# Zero-coverage sticking through a precursor: comments on one line

> A fraction $\alpha$ of the beam is trapped in a precursor, which desorbs at the rate $k_d=\nu_d e^{-E_d/k_\mathrm{B}T}$ or chemisorbs at the rate $k_a=\nu_a e^{-E_a/k_\mathrm{B}T}$. Hence
> $$S_0=\frac{\alpha}{1+\dfrac{\nu_d}{\nu_a}\,e^{-(E_d-E_a)/k_\mathrm{B}T}},$$
> which falls on heating when $E_d>E_a$ and rises on heating when $E_a>E_d$.

Each comment below takes up a few words of this line.

## 1. "A fraction α of the beam is trapped"

A beam brings $F$ molecules per unit area and time to a uniform terrace. Of these, $\alpha F$ enter the precursor state, with $0<\alpha\le 1$. The remaining $(1-\alpha)F$ return to the vacuum at once, so every chemisorbed molecule has passed through the precursor.

The symbol $T$ denotes the surface temperature. A trapped molecule is taken to be in thermal equilibrium with the surface throughout its stay. The beam is held fixed while $T$ is varied, and $\alpha$ is taken to be independent of $T$.

The sticking coefficient is the number of molecules that chemisorb divided by the number that arrive. $S_0$ is its value on the empty surface.

## 2. "Desorbs at the rate … or chemisorbs at the rate"

Both rates are probabilities per unit time for one trapped molecule, with the unit s$^{-1}$. They are not yet rates per unit area; those follow on multiplying by the number of precursor molecules per unit area.

Both energies are barrier heights per molecule, measured from the bottom of the precursor well. The prefactors $\nu_d,\nu_a$ and the energies $E_d,E_a$ are positive and independent of $T$. Neither exit is reversed: a chemisorbed molecule stays, and a desorbed one does not return.

At zero coverage all chemisorption sites are empty, and the trapped molecules do not influence one another. The rates $k_d$ and $k_a$ are therefore the same for every trapped molecule and at every moment of its stay.

## 3. "Hence": from two rates to one probability

Let $P(t)$ be the probability that a molecule trapped at time 0 is still in the precursor at time $t$. In a short interval $dt$ it leaves by chemisorption with probability $k_a\,dt$ and by desorption with probability $k_d\,dt$. Terms of order $dt^2$ drop out when the balance is divided by $dt$ and $dt\to0$. With $K=k_a+k_d$,

$$\frac{dP}{dt}=-KP,\qquad P(0)=1,\qquad P(t)=e^{-Kt}.$$

To chemisorb between $t$ and $t+dt$, the molecule must have survived until $t$ and then take that exit. The probability of this is $k_aP(t)\,dt$. These events exclude one another for different intervals, so their probabilities add:

$$p_a=\int_0^\infty k_a e^{-Kt}\,dt=\frac{k_a}{k_a+k_d}.$$

The same integral with $k_d$ in front gives $p_d=k_d/(k_a+k_d)$. The two add up to 1, so every trapped molecule eventually leaves by one of the two exits.

An arriving molecule must first be trapped, with probability $\alpha$, and then chemisorb, with probability $p_a$. Therefore

$$S_0=\alpha\,\frac{k_a}{k_a+k_d}=\frac{\alpha}{1+k_d/k_a}.$$

## 4. "Or": the two exits share one clock

It is tempting to assign the time $1/k_a$ to molecules that chemisorb and $1/k_d$ to those that desorb. The mean stay of the molecules that do chemisorb is

$$\frac{1}{p_a}\int_0^\infty t\,k_a e^{-Kt}\,dt=\frac{K}{k_a}\cdot\frac{k_a}{K^2}=\frac1K .$$

Exchanging $k_a$ and $k_d$ gives the same $1/K$ for those that desorb. The rates thus determine how many molecules take each exit, while the mean stay is common to both groups.

## 5. "In a precursor": why hopping leaves no trace

A trapped molecule may also hop, at a rate $k_h$, to a neighbouring site. Let all sites of the terrace be equivalent, and let the molecule meet no terrace edge during its stay. On each site there are now three exits, and the integral of comment 3 gives, for one site,

$$\pi_a=\frac{k_a}{K+k_h},\qquad \pi_h=\frac{k_h}{K+k_h}.$$

Chemisorption after exactly $m$ hops has probability $\pi_h^m\pi_a$. Since $\pi_h<1$, the geometric series converges:

$$\sum_{m=0}^{\infty}\pi_h^m\pi_a=\frac{\pi_a}{1-\pi_h}=\frac{k_a}{K+k_h}\cdot\frac{K+k_h}{K}=\frac{k_a}{K}.$$

The hopping rate has cancelled. It does determine the mean number of hops,

$$\sum_{m=0}^{\infty}m\,\pi_h^m(1-\pi_h)=\frac{\pi_h}{1-\pi_h}=\frac{k_h}{K}.$$

Under these premises $S_0$ contains no information on how far the precursor wanders.

## 6. "Zero-coverage" and "steady" at the same time

The result can also be obtained from a balance of molecules. Let $n(t)$ be the number of precursor molecules per unit area, and let the beam be switched on at $t=0$ with $n(0)=0$. Then

$$\frac{dn}{dt}=\alpha F-Kn,\qquad n(t)=\frac{\alpha F}{K}\left(1-e^{-Kt}\right).$$

Chemisorption per unit area and time is $k_an$. Divided by the flux, it is

$$\frac{k_an(t)}{F}=\frac{\alpha k_a}{K}\left(1-e^{-Kt}\right)\;\longrightarrow\;S_0\qquad(Kt\to\infty).$$

The steady value requires some waiting, and during the wait molecules accumulate on a surface that was to be empty. To see that the two demands agree, integrate the chemisorption rate:

$$N_c(t)=\int_0^t k_an(t')\,dt'=S_0F\left[t-\frac{1-e^{-Kt}}{K}\right]\le S_0Ft .$$

Let each chemisorbed molecule occupy one of $N_s$ sites per unit area. At $t=10/K$ the transient has shrunk to the fraction $e^{-10}$, and the coverage obeys

$$\theta=\frac{N_c}{N_s}\le\frac{10\,S_0F}{N_sK}.$$

This bound tends to zero with $F$, whereas $k_an/F$ does not contain $F$ at all. The zero-coverage value is thus defined by letting $F\to0$ at fixed $Kt$, and then letting $Kt\to\infty$.

## 7. The sign in the exponent

The result of comment 3 contains the ratio of desorption to chemisorption:

$$\frac{k_d}{k_a}=\frac{\nu_d}{\nu_a}\,\frac{e^{-E_d/k_\mathrm{B}T}}{e^{-E_a/k_\mathrm{B}T}}=\frac{\nu_d}{\nu_a}\,e^{-(E_d-E_a)/k_\mathrm{B}T}.$$

Inserting this ratio gives the formula for $S_0$. For the activated regime it is convenient to define

$$\Delta=E_a-E_d,\qquad r=\frac{\nu_d}{\nu_a},\qquad q=\frac{k_d}{k_a}=r\,e^{\Delta/k_\mathrm{B}T},\qquad S_0=\frac{\alpha}{1+q}.$$

With $\Delta>0$ the exponent is positive.

The difference $\Delta$ has a direct meaning if desorption has no barrier beyond the climb to the vacuum level. That level, the energy of a molecule at rest far from the surface, then lies $E_d$ above the bottom of the well. The top of the chemisorption barrier lies $E_a$ above the same bottom, and hence $\Delta$ above the vacuum level. The condition $E_a>E_d$ says that the barrier top projects above the vacuum level.

Adding the same energy to $E_a$ and $E_d$ multiplies both rates by the same factor. The mean stay $1/K$ changes, but $q$ and $S_0$ do not.

## 8. "Rises on heating": the derivative

Differentiating $q$ at fixed $r$ and $\Delta$ gives

$$\frac{dq}{dT}=-\frac{\Delta}{k_\mathrm{B}T^2}\,q .$$

The chain rule then gives

$$\frac{dS_0}{dT}=-\frac{\alpha}{(1+q)^2}\frac{dq}{dT}=\frac{\alpha q}{(1+q)^2}\,\frac{\Delta}{k_\mathrm{B}T^2}.$$

All factors except $\Delta$ are positive, so the slope has the sign of $\Delta$. There are three cases:

- $E_a>E_d$: $S_0$ rises on heating.
- $E_a<E_d$: $S_0$ falls on heating.
- $E_a=E_d$: $S_0=\alpha/(1+r)$ at every temperature.

The prefactors affect the size of the slope, not its sign.

## 9. Why a shorter stay can mean more sticking

Heating increases both rates, so it shortens the stay and empties the precursor. This seems to speak against a rising $S_0$. The steady chemisorption rate is the product $k_an$ with $n=\alpha F/K$, and its two factors respond differently:

$$k_\mathrm{B}T^2\,\frac{d\ln k_a}{dT}=E_a,\qquad
k_\mathrm{B}T^2\,\frac{d\ln n}{dT}=-\left(p_aE_a+p_dE_d\right).$$

The second expression follows from $dK/dT=(k_aE_a+k_dE_d)/k_\mathrm{B}T^2$ after division by $K$. The population therefore falls with a weighted mean of the two energies. Adding the two expressions and using $1-p_a=p_d$,

$$k_\mathrm{B}T^2\,\frac{d\ln S_0}{dT}=E_a-p_aE_a-p_dE_d=p_d\,(E_a-E_d).$$

If $E_a$ is the larger energy, it exceeds the weighted mean. The gain in $k_a$ then outweighs the loss in $n$.

## 10. How far heating can raise it

For $\Delta>0$ the formula has the limits

$$\lim_{T\to0}S_0=0,\qquad \lim_{T\to\infty}S_0=\frac{\alpha}{1+r}=\alpha\,\frac{\nu_a}{\nu_a+\nu_d}.$$

Since $S_0$ rises steadily between them, it stays below $\alpha/(1+r)$ at every finite temperature. The ceiling is set by the prefactors and is smaller than $\alpha$.

If $\nu_d\ge\nu_a$, then $r\ge1$ and $q>1$, so $S_0<\alpha/2$ at every finite temperature. If $\nu_d<\nu_a$, the value $\alpha/2$ is reached where $q=1$, at

$$T_{1/2}=\frac{\Delta}{k_\mathrm{B}\ln(\nu_a/\nu_d)}.$$

## 11. Which logarithm gives a straight line

Solving $S_0=\alpha/(1+q)$ for $q$ and taking the logarithm gives

$$y\equiv\ln\!\left(\frac{\alpha}{S_0}-1\right)=\ln r+\frac{\Delta}{k_\mathrm{B}T}.$$

Plotted against $1/T$, $y$ is a straight line with slope $\Delta/k_\mathrm{B}$ and intercept $\ln r$. The plot requires $\alpha$ to be known.

A plot of $\ln S_0$ against $1/T$ has the slope $-E_\mathrm{app}/k_\mathrm{B}$, where comment 9 gives

$$E_\mathrm{app}=k_\mathrm{B}T^2\frac{d\ln S_0}{dT}=p_d\,\Delta=\frac{q}{1+q}\,\Delta .$$

For $\Delta>0$ this lies between 0 and $\Delta$ and decreases on heating, because $q$ does. The plot of $\ln S_0$ is therefore curved.

For two temperatures $T_1<T_2$, the straight line through the two values of $\ln S_0$ gives the energy

$$\bar E=\frac{k_\mathrm{B}\ln\left[S_0(T_2)/S_0(T_1)\right]}{1/T_1-1/T_2}.$$

This is the average of $E_\mathrm{app}$ over $1/T$ between the two temperatures, so $\bar E<\Delta$. The same two temperatures give $\Delta$ itself from $y$:

$$\Delta=\frac{k_\mathrm{B}\left[y(T_1)-y(T_2)\right]}{1/T_1-1/T_2}.$$

## 12. The activated regime in numbers

Consider a model molecular beam on a model semiconductor terrace. The flux is 10¹⁴ cm$^{-2}$ s$^{-1}$, and the surface is held first at 600 K and then at 900 K. The model parameters are all assumed:

- trapped fraction $\alpha$ = 0.6
- prefactors $\nu_d$ = 10¹³ s$^{-1}$ and $\nu_a$ = 5 × 10¹² s$^{-1}$
- barriers $E_d$ = 0.5 eV and $E_a$ = 0.6 eV
- site density $N_s$ = 10¹⁵ cm$^{-2}$

Hence $\Delta$ = 0.100 eV and $r$ = 2. Since $\Delta>0$, the model lies in the activated regime. The formulas above give:

| Quantity | 600 K | 900 K |
|---|---|---|
| $k_d$ (s$^{-1}$) | 6.31 × 10⁸ | 1.59 × 10¹⁰ |
| $k_a$ (s$^{-1}$) | 4.56 × 10⁷ | 2.18 × 10⁹ |
| mean stay $1/K$ (ns) | 1.48 | 0.0554 |
| $q=k_d/k_a$ | 13.8 | 7.26 |
| $S_0$ | 0.0404 | 0.0726 |
| $E_\mathrm{app}$ (eV) | 0.0933 | 0.0879 |

Heating multiplies $k_a$ by 47.9 and the precursor population by 0.0375. The product of these factors is 1.80, the factor by which $S_0$ rises. Both values of $S_0$ lie below the ceiling $\alpha/(1+r)$ = 0.200.

At 600 K, after the time $10/K$, the coverage is at most 5.98 × 10⁻¹¹, while the transient has shrunk to the fraction 4.54 × 10⁻⁵. The steady value is thus reached on a nearly empty surface.

The two values of $\ln S_0$ give $\bar E$ = 0.0908 eV. The two values of $y$ return $\Delta$ = 0.100 eV, the barrier difference put into the model.

The sign rule of comment 8 is illustrated by plotting $S_0$ against the surface temperature for $E_a$ = 0.4, 0.5 and 0.6 eV, with $E_d$ = 0.5 eV, $\alpha$ = 0.6, $\nu_d$ = 10¹³ s$^{-1}$ and $\nu_a$ = 5 × 10¹² s$^{-1}$ held fixed. On heating, $S_0$ falls for the lowest $E_a$, stays constant for $E_a=E_d$ and rises for the highest. The falling and the rising curve approach the constant value $\alpha/(1+r)$ from opposite sides.

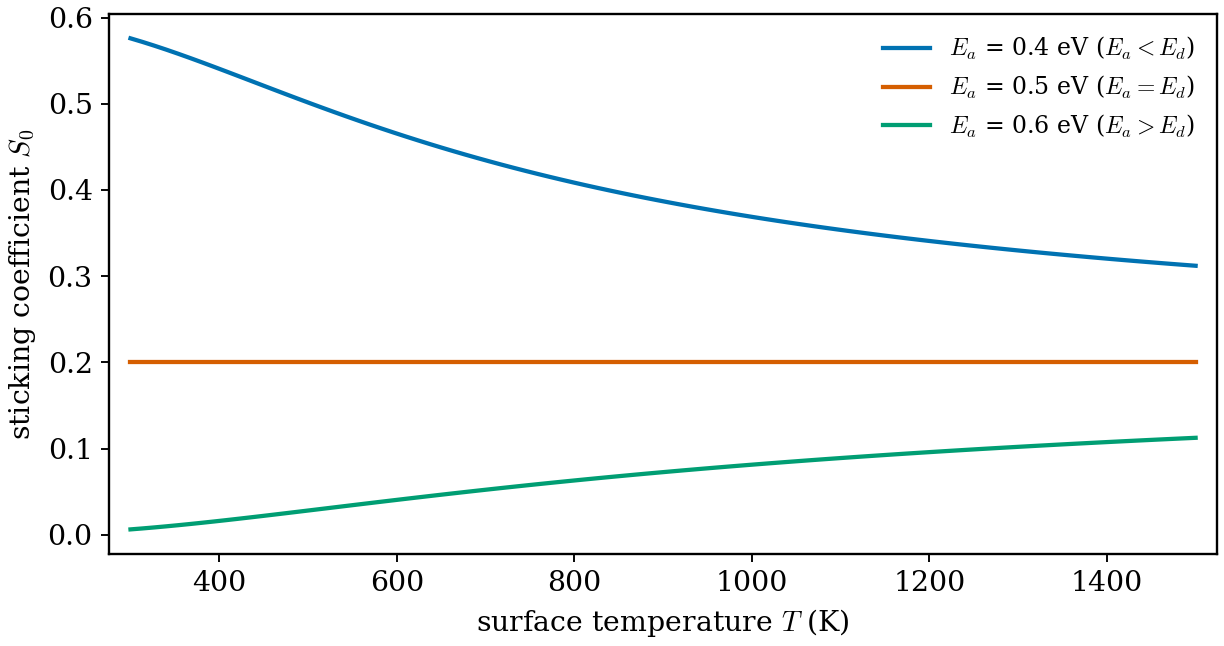

